# Remaining repopulation gain in a confined silicon sheet

## Statement

A (001) sheet of thickness $W$ has six conduction valleys of silicon type, with longitudinal mass $m_l$ and transverse mass $m_t<m_l$. The two valleys whose long axis lies along the sheet normal $z$ form the group $\Delta_2$. The four valleys whose long axes lie in the plane form the group $\Delta_4$. Write

$$r=\frac{m_t}{m_l},\qquad E_l=\frac{\pi^2\hbar^2}{2m_lW^2},\qquad E_t=\frac{\pi^2\hbar^2}{2m_tW^2}.$$

Let $S$ be the strain-induced energy of the $\Delta_4$ band edge minus that of the $\Delta_2$ band edge. The lowest $\Delta_4$ subband then lies above the lowest $\Delta_2$ subband by

$$D=\frac{\pi^2\hbar^2}{2W^2}\left(\frac1{m_t}-\frac1{m_l}\right)+S .$$

The fraction of electrons in the $\Delta_4$ valleys is

$$f_4=\left[1+\frac{\sqrt r}{2}\,\frac{Z_2}{Z_4}\,e^{D/kT}\right]^{-1},$$

with the subband sums

$$Z_2=\sum_{n=1}^{\infty}e^{-(n^2-1)E_l/kT},\qquad Z_4=\sum_{n=1}^{\infty}e^{-(n^2-1)E_t/kT}.$$

At fixed relaxation time and fixed masses, further strain can multiply the in-plane mobility by a factor whose least upper bound is

$$G=\frac{1}{1-\tfrac12 f_4(1-r)} .$$

No finite strain reaches this bound. Keeping one subband per valley group means setting $Z_2=Z_4=1$; this replacement overestimates both $f_4$ and $G$.

## Premises and conventions

1. Each valley is parabolic and ellipsoidal. Without strain the six band edges coincide.
2. The potential is flat inside the sheet and infinite at both surfaces.
3. The electrons are in equilibrium and non-degenerate, so a state of energy $E$ has occupation $e^{(\mu_c-E)/kT}$, where $\mu_c$ is the chemical potential. Each state has spin degeneracy two.
4. One relaxation time $\tau$ holds for all valleys, subbands and energies. It does not depend on strain.
5. Strain shifts the valley edges and leaves $m_l$, $m_t$ and $W$ unchanged.
6. In the starting state the four $\Delta_4$ valleys have a common edge. The further strain may split them.

The elementary charge $e$ is positive, and mobility is the magnitude of drift velocity divided by electric field.

## Proof

### Step 1: subband energies

For motion along $z$, a valley with mass $m_z$ has the envelope equation $-(\hbar^2/2m_z)\psi''=E\psi$ with $\psi(0)=\psi(W)=0$. Its solutions are $\psi_n\propto\sin(n\pi z/W)$ with $n=1,2,\dots$, and substitution gives

$$E_n=\frac{\pi^2\hbar^2n^2}{2m_zW^2}.$$

A $\Delta_2$ valley has its long axis along $z$, so $m_z=m_l$. A $\Delta_4$ valley has $m_z=m_t$. Measured from the $\Delta_2$ band edge, the two ladders are

$$E^{(2)}_n=n^2E_l,\qquad E^{(4)}_n=S+n^2E_t .$$

The difference of the two $n=1$ levels is $D=E_t-E_l+S$, as stated.

### Step 2: electrons in one subband

Let a subband have its bottom at $E_n$ and principal in-plane masses $m_1,m_2$. Its sheet density is

$$N=2\int\frac{d^2k}{(2\pi)^2}\exp\left[\frac{\mu_c-E_n}{kT}-\frac{\hbar^2}{2kT}\left(\frac{k_1^2}{m_1}+\frac{k_2^2}{m_2}\right)\right].$$

The two Gaussian integrals give $\sqrt{2\pi m_1kT}/\hbar$ and $\sqrt{2\pi m_2kT}/\hbar$. Hence

$$N=\frac{\sqrt{m_1m_2}\,kT}{\pi\hbar^2}\,e^{(\mu_c-E_n)/kT}.$$

In a $\Delta_2$ valley both in-plane masses are $m_t$, so $\sqrt{m_1m_2}=m_t$. In a $\Delta_4$ valley they are $m_t$ and $m_l$, so $\sqrt{m_1m_2}=\sqrt{m_tm_l}$.

### Step 3: division between the groups

Add the subbands and multiply by the number of valleys in each group. The common factor $kT\,e^{\mu_c/kT}/(\pi\hbar^2)$ cancels in the ratio:

$$\frac{N_2}{N_4}=\frac{2m_t\sum_n e^{-n^2E_l/kT}}{4\sqrt{m_tm_l}\,e^{-S/kT}\sum_n e^{-n^2E_t/kT}} .$$

Take the $n=1$ exponential out of each sum. The sums become $e^{-E_l/kT}Z_2$ and $e^{-E_t/kT}Z_4$, and therefore

$$\frac{N_2}{N_4}=\frac{\sqrt r}{2}\,\frac{Z_2}{Z_4}\,e^{D/kT}.$$

Since $f_4=N_4/(N_2+N_4)=1/(1+N_2/N_4)$, this proves the formula for $f_4$.

### Step 4: mobility of one subband

Let a weak field $F$ point along the in-plane direction $x$. The force on an electron is $-eF$. To first order in $F$, the steady Boltzmann equation with relaxation time $\tau$ gives

$$f-f_0=\frac{e\tau F}{\hbar}\frac{\partial f_0}{\partial k_x}.$$

The equilibrium part $f_0$ carries no current. Integration by parts, with $f_0$ vanishing at large $k$, gives the mean velocity

$$\langle v_x\rangle=\frac{e\tau F}{\hbar}\,\frac{\int v_x\,(\partial f_0/\partial k_x)\,d^2k}{\int f_0\,d^2k}
=-\frac{e\tau F}{\hbar}\,\frac{\int(\partial v_x/\partial k_x)f_0\,d^2k}{\int f_0\,d^2k}.$$

For a parabolic subband $\partial v_x/\partial k_x=\hbar w_{xx}$, where $w_{xx}$ is the $xx$ element of the in-plane inverse-mass tensor. The subband mobility is thus $e\tau w_{xx}$, independent of the subband index.

### Step 5: mobility of the sheet

The sheet mobility is the population-weighted mean of the subband mobilities. Every $\Delta_2$ subband contributes $w_{xx}=1/m_t$ for any in-plane direction.

In the axes [100] and [010], two $\Delta_4$ valleys have the inverse-mass tensor $\mathrm{diag}(1/m_l,1/m_t)$ and the other two have $\mathrm{diag}(1/m_t,1/m_l)$. By premise 6 they are equally populated. Their mean tensor is $\tfrac12(1/m_t+1/m_l)$ times the unit matrix, which is the same in every in-plane direction. Therefore

$$\mu=e\tau\left[\frac{1-f_4}{m_t}+\frac{f_4}{2}\left(\frac1{m_t}+\frac1{m_l}\right)\right]
=\frac{e\tau}{m_t}\left[1-\frac{f_4}{2}(1-r)\right].$$

### Step 6: the upper bound

After further strain the valley populations may be different, including those within $\Delta_4$. The eigenvalues of every in-plane inverse-mass tensor are $1/m_t$ or $1/m_l$, and $1/m_l<1/m_t$. Hence $w_{xx}\le1/m_t$ for each subband, and the new mobility $\mu'$ satisfies

$$\mu'\le\frac{e\tau}{m_t},\qquad \frac{\mu'}{\mu}\le\frac{1}{1-\tfrac12f_4(1-r)}=G .$$

At finite strain every valley has a positive Boltzmann population. For any in-plane direction at least one $\Delta_4$ valley has $w_{xx}<1/m_t$, so the inequality is strict.

It remains to show that no smaller bound holds. Consider further strain that keeps the $\Delta_4$ valleys together and raises $S$. Differentiating $f_4$ at fixed $W$ and $T$ gives

$$\frac{\partial f_4}{\partial S}=-\frac{f_4(1-f_4)}{kT}<0 .$$

The mobility therefore rises steadily with $S$. As $S\to+\infty$, $f_4\to0$ and $\mu'\to e\tau/m_t$. The ratio $\mu'/\mu$ comes arbitrarily close to $G$, which is thus the least upper bound. $\blacksquare$

## Consequences

**One subband per group.** Because $m_l>m_t$, $E_l<E_t$. For every $n\ge2$ the term in $Z_2$ exceeds the corresponding term in $Z_4$, while the $n=1$ terms are equal. So $Z_2>Z_4$. Setting both sums to one lowers $N_2/N_4$, raises $f_4$ and raises $G$.

**Wide sheet.** Put $h=\sqrt{E/kT}$, with $E$ equal to $E_l$ or $E_t$. Since $e^{-x^2}$ decreases for $x>0$,

$$\int_h^\infty e^{-x^2}dx\le h\sum_{n=1}^{\infty}e^{-n^2h^2}\le\int_0^\infty e^{-x^2}dx=\frac{\sqrt\pi}{2}.$$

As $W\to\infty$, $h\to0$ and both sides meet. The ratio of the $\Delta_2$ sum to the $\Delta_4$ sum in step 3 tends to $\sqrt{E_t/E_l}=1/\sqrt r$. Hence

$$f_4\to\frac{1}{1+\tfrac12e^{S/kT}} .$$

At $S=0$ this is $2/3$, the share of four equivalent valleys out of six, and the gain bound becomes $G_\infty=3/(2+r)$.

**Gain already used.** Let strain change $S$ to $S'$ while the $\Delta_4$ valleys stay together. Since $\mu G=e\tau/m_t$ in both states,

$$\frac{\mu(S')}{\mu(S)}=\frac{G(S)}{G(S')} .$$

The bound splits into the factor already gained and the factor that remains.

## From biaxial strain to valley splitting

Let the sheet have equal in-plane strains $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, positive in tension, no shear strain, and no normal stress on its surfaces. For a cubic crystal with axes along $x,y,z$, the last condition reads

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0,\qquad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\varepsilon .$$

In the linear deformation-potential model, a valley with its axis along $i$ shifts by $\Xi_d(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\varepsilon_{ii}$. The first term is common to all valleys. The $\Delta_4$ shift minus the $\Delta_2$ shift is

$$S=\Xi_u(\varepsilon-\varepsilon_{zz})=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon .$$

For $\Xi_u>0$, biaxial tension makes $S$ positive and moves electrons into $\Delta_2$.

## Numerical illustration

Take a model (001) silicon sheet with $W$ = 5 nm at 400 K, initially unstrained. The assumed masses are $m_t$ = 0.2 and $m_l$ = 0.9 in units of the free-electron mass. The sums $Z_2$ and $Z_4$ are taken over their first twelve terms.

The lowest levels are $E_l$ = 16.7 meV and $E_t$ = 75.2 meV, so $D$ = 58.5 meV, while $kT$ = 34.5 meV. The second $\Delta_2$ subband holds 0.234 times as many electrons as the first. The subband sums are $Z_2$ = 1.255 and $Z_4$ = 1.001.

| Description of the unstrained sheet | $f_4$ | $G$ |
|---|---:|---:|
| Subband sums, given thickness | 0.383 | 1.175 |
| One subband per group, given thickness | 0.437 | 1.205 |
| Wide-sheet limit | 2/3 | 1.350 |

Further strain can therefore raise the mobility of this model sheet by less than 17.5 %. The corresponding wide-sheet bound is 35 %; confinement has already used part of the repopulation gain.

The one-subband estimate of $G$ climbs past the wide-sheet limit as the sheet thickens, whereas the bound from the subband sums approaches that limit from below. Both are plotted against $W$ for the unstrained sheet, with the temperature held at 400 K and the masses at their assumed values.

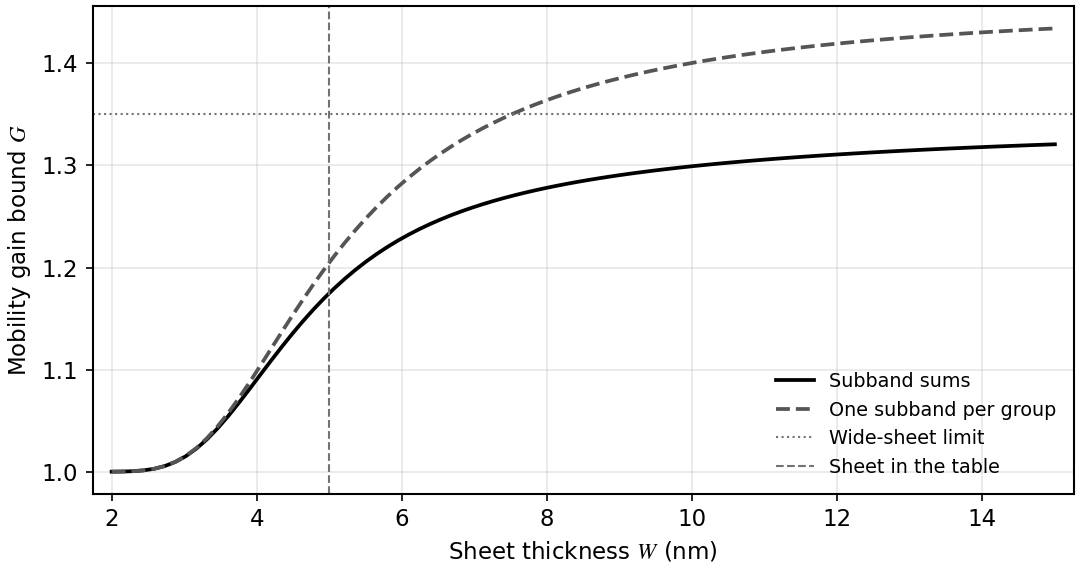

Now apply a biaxial tensile strain of 0.5 %. The elastic constants $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa are compiled values for silicon (Oses 2018), with no temperature stated; the model uses them at the sheet temperature. With an assumed $\Xi_u$ = 9 eV, the splitting is $S$ = 79.7 meV. The $\Delta_4$ fraction falls to 0.0578, and the mobility rises by the factor

$$\frac{\mu(S)}{\mu(0)}=\frac{G(0)}{G(S)},$$

which equals 1.149. The factor that remains for still further strain is bounded by $G(S)$ = 1.023.